Dear colleague,

A fluorocarbon film on silicon nitride takes energy from every ion that crosses it. The six problems below turn this energy loss into an etch-stop thickness and into the nitride depth removed while the film is cleared, and the seventh puts in numbers for two nitrides that differ in threshold energy.

The premises and conventions are these.

- All ions strike the film along its normal with the same kinetic energy $E$. Their flux $J$ counts ions per area and time.
- An ion loses the constant energy $S$ per length of film until it stops.
- The thickness $d$ is that of the film, and depth $h$ is that of the removed nitride.
- An ion that reaches the nitride with energy $\varepsilon>E_t$ removes on average $A(\sqrt{\varepsilon}-\sqrt{E_t})$ atoms. At or below the threshold $E_t$ it removes none. Thus $A$ has the unit eV$^{-1/2}$.
- The number density $n$ counts all atoms of the nitride, as the yield does.
- Under the beam the film thins at the constant speed $v$. Removed nitride leaves through the film without changing $S$ or $v$.
- $E>E_t>0$, and the beam is shut off at the latest when the film is gone.

## Problem 1: the etch-stop thickness

**At which film thickness does the nitride stop etching?**

**Solution.** Let $x$ be the path already covered in the film. From $d\varepsilon/dx=-S$ and $\varepsilon(0)=E$ it follows that an ion reaches the nitride with

$$\varepsilon(d)=E-Sd\qquad (d<E/S).$$

In a thicker film it stops before the interface. Removal requires $E-Sd>E_t$, hence

$$d<d_c,\qquad d_c=\frac{E-E_t}{S}.$$

The yield per incident ion is therefore

$$Y(d)=\begin{cases}A\left[\sqrt{E-Sd}-\sqrt{E_t}\right], & d<d_c,\\[2pt] 0, & d\ge d_c.\end{cases}$$

At $d=d_c$ the first line gives zero as well, so the yield goes to zero without a jump. A higher threshold lowers $d_c$: the nitride that is harder to activate is protected by a thinner film.

## Problem 2: from a rate to an integral over thickness

**The film starts at $d_0$ and thins until a thickness $d_f$ is left. Write the removed nitride depth as an integral over film thickness.**

**Solution.** In a time $dt$, each unit area receives $J\,dt$ ions and loses $JY\,dt$ atoms. Division by the number density gives the depth:

$$\frac{dh}{dt}=\frac{J}{n}\,Y\big(d(t)\big),\qquad d(t)=d_0-vt.$$

The beam is on from $t=0$ to $t=(d_0-d_f)/v$. With $x=d_0-vt$ we have $dt=-dx/v$, and the minus sign exchanges the limits:

$$h=\frac{J}{nv}\int_{d_f}^{d_0}Y(x)\,dx.$$

Each slice of film thickness contributes for the time $dx/v$ that the film spends there. Halving $v$ at fixed $J$ doubles the depth, because every thickness then lasts twice as long.

## Problem 3: the integrated yield

**Evaluate the depth for $d_0\le d_c$, first for a remaining film $d_f$ and then for complete clearing.**

**Solution.** Since the film starts at or below the etch-stop thickness, the first line of $Y$ holds throughout. A primitive of $\sqrt{E-Sx}$ is $-2(E-Sx)^{3/2}/(3S)$. With the abbreviation

$$K=\frac{JA}{nv}$$

the integral becomes

$$h=K\left\{\frac{2\left[(E-Sd_f)^{3/2}-(E-Sd_0)^{3/2}\right]}{3S}-(d_0-d_f)\sqrt{E_t}\right\}.$$

Complete clearing means $d_f=0$:

$$\boxed{\,h=\frac{JA}{nv}\left\{\frac{2\left[E^{3/2}-(E-Sd_0)^{3/2}\right]}{3S}-d_0\sqrt{E_t}\right\},\qquad d_0\le\frac{E-E_t}{S}.}$$

The limit of a film that absorbs no energy provides a check. As $S\to0$, the first term in the braces tends to $d_0\sqrt{E}$, so

$$h\to\frac{J}{n}\,\frac{d_0}{v}\,A\left(\sqrt E-\sqrt{E_t}\right).$$

This is the ion dose $Jd_0/v$ times the yield of the bare nitride, divided by $n$. For $S>0$ the depth is smaller, since $\sqrt{E-Sx}<\sqrt E$ at every $x>0$.

## Problem 4: a film that starts too thick

**What changes when $d_0>d_c$ and the film is cleared completely?**

**Solution.** At first the yield is zero. Etching begins when the film has thinned to $d_c$, after the delay

$$t_{\rm on}=\frac{d_0-d_c}{v}.$$

The interval from $d_c$ to $d_0$ adds nothing to the integral, so the upper limit becomes $d_c$. Put $d_0=d_c$ into the boxed formula and use $E-Sd_c=E_t$:

$$h_{\rm max}=\frac{K}{3S}\left[2E^{3/2}-2E_t^{3/2}-3(E-E_t)\sqrt{E_t}\right].$$

The bracket equals $2E^{3/2}-3E\sqrt{E_t}+E_t^{3/2}$, which factorises:

$$h_{\rm max}=\frac{K}{3S}\left(\sqrt E-\sqrt{E_t}\right)^2\left(2\sqrt E+\sqrt{E_t}\right).$$

The initial thickness has dropped out. Extra film above $d_c$ delays the etch but leaves the depth per complete clearing unchanged. The boxed formula must not be continued beyond $d_c$: its integrand is negative for $d_c<x\le E/S$, as if nitride were being deposited, and is not real for $x>E/S$.

## Problem 5: two threshold energies

**Two nitrides, a and b, have thresholds $E_a<E_b$ and share all other parameters. How do their losses differ, and when does one etch while the other is protected?**

**Solution.** Their etch-stop thicknesses obey

$$d_a-d_b=\frac{E_b-E_a}{S}>0.$$

If $d_0\le d_b$, the boxed formula holds for both. The terms with $S$ cancel in the difference:

$$h_a-h_b=K\,d_0\left(\sqrt{E_b}-\sqrt{E_a}\right).$$

If $d_b<d_0\le d_a$, nitride a etches from the start, while b waits for the time $(d_0-d_b)/v$. A beam shut off at the end of this window leaves the film thickness $d_b$. With $d_f=d_b$ and $E-Sd_b=E_b$, Problem 3 gives the loss of a:

$$h_a^{\rm win}=K\left\{\frac{2\left[E_b^{3/2}-(E-Sd_0)^{3/2}\right]}{3S}-(d_0-d_b)\sqrt{E_a}\right\}.$$

The loss of b in the same window is zero.

## Problem 6: shutting the beam off late

**The beam stays on for a time $\delta t$ after nitride b has become active. How much of b is lost?**

**Solution.** The film has thinned by $u=v\,\delta t$ below $d_b$, with $u\le d_b$. At a thickness $d_b-w$ the ions arrive with energy $E_b+Sw$. Integration over $w$ from 0 to $u$ gives

$$h_b^{\rm late}=K\left\{\frac{2\left[(E_b+Su)^{3/2}-E_b^{3/2}\right]}{3S}-u\sqrt{E_b}\right\}.$$

A simple upper bound follows from

$$\sqrt{E_b+Sw}-\sqrt{E_b}=\frac{Sw}{\sqrt{E_b+Sw}+\sqrt{E_b}}\le\frac{Sw}{2\sqrt{E_b}}.$$

Integrating the right-hand side yields

$$h_b^{\rm late}\le\frac{KSu^2}{4\sqrt{E_b}}.$$

The bound is also the leading term for small $u$. The loss thus starts quadratically in the timing error: to this order, half the delay costs a quarter of the depth.

## Problem 7: silicon nitride with a different threshold energy

**Apply the results to a model silicon nitride layer whose threshold is raised from $E_a$ to $E_b$. Compare complete clearing of a thin and a thicker fluorocarbon film with a beam shut off early.**

**Solution.** The beam has $E=$ 60 eV and $J=$ 10¹⁵ cm$^{-2}$ s$^{-1}$. The assumed model parameters are:

- thresholds $E_a=$ 20 eV and $E_b=$ 30 eV;
- energy loss $S=$ 20 eV/nm;
- yield coefficient $A=$ 0.05 eV$^{-1/2}$;
- atomic density $n=$ 10²³ cm$^{-3}$;
- film thinning speed $v=$ 0.1 nm/s.

All results below belong to this model. The prefactor is $K=$ 0.0500 eV$^{-1/2}$.

**Etch stop.** Problem 1 gives $d_a=$ 2 nm and $d_b=$ 1.50 nm. The thin film, 1.2 nm, lies below both limits. The thicker one, 1.8 nm, lies between them.

**Complete clearing.** For the thin film, the boxed formula applies to both thresholds. For the thicker film it applies to a, whereas b requires $h_{\rm max}$ from Problem 4.

**Early shut-off.** Under the thicker film, b remains protected for 3 s. We can shut the beam off at that moment, or 1 s later. In the late case the film left is 1.40 nm thick, and this value is $d_f$ for nitride a. The loss of b follows from Problem 6.

| Initial film | Beam shut off | Loss of a (nm) | Loss of b (nm) |
|---|---|---:|---:|
| 1.2 nm | film cleared | 0.146 | 0.0860 |
| 1.8 nm | film cleared | 0.176 | 0.0899 |
| 1.8 nm | b becomes active | 0.0108 | 0 |
| 1.8 nm | 1 s later | 0.0163 | 4.51 × 10⁻⁴ |

The ratio of the two losses, a to b, is 1.70 for the cleared thin film and 1.96 for the cleared thicker film. With the late shut-off it rises to 36.1. The price is depth: nitride a then loses 0.0163 nm instead of the 0.176 nm of complete clearing.

Nitride a loses depth from the start, while b stays untouched for the first 3 s; after that both losses grow ever faster until the film is gone. The curves give the removed depth against the beam time for an initial film of 1.8 nm, with $E=$ 60 eV, $S=$ 20 eV/nm, $v=$ 0.1 nm/s and the other parameters as listed above. Most of the depth of a is removed only after b has become active, which is why an early shut-off costs so much of it.

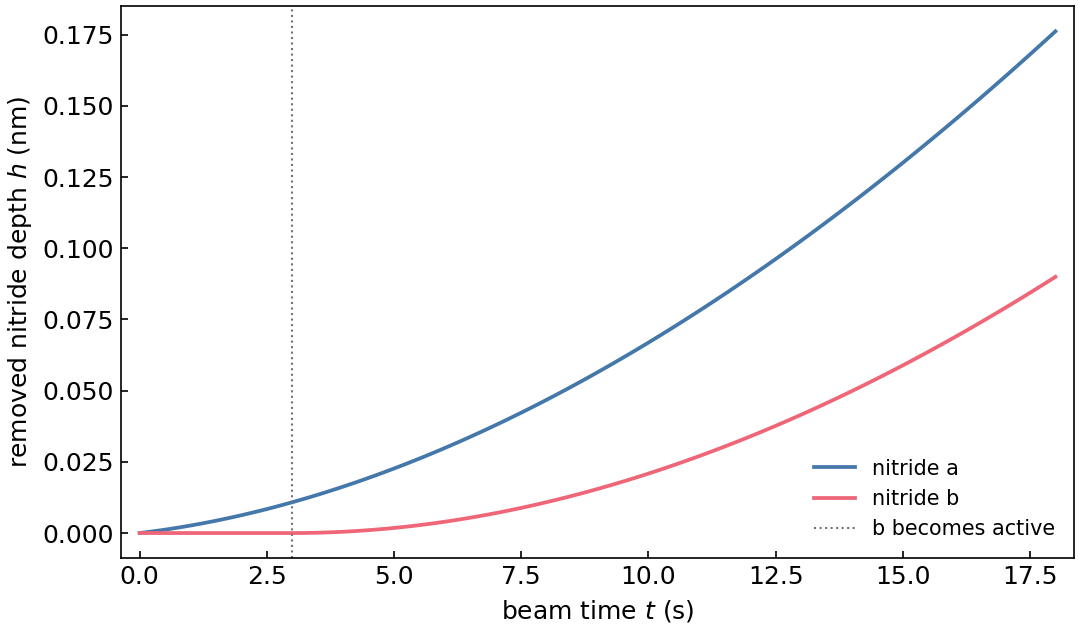

The bound of Problem 6 limits the late loss of b to 4.56 × 10⁻⁴ nm, in agreement with the table. Continuing the boxed formula beyond $d_b$ would have given 0.0857 nm for b under the cleared thicker film, less than the correct 0.0899 nm, because it adds the negative yields of the protected interval.

For your run plan, the model gives two distinct settings. Clearing the film completely etches both nitrides, with a threshold-dependent difference. Starting between $d_b$ and $d_a$ and shutting the beam off when the film reaches $d_b$ etches a and leaves b untouched.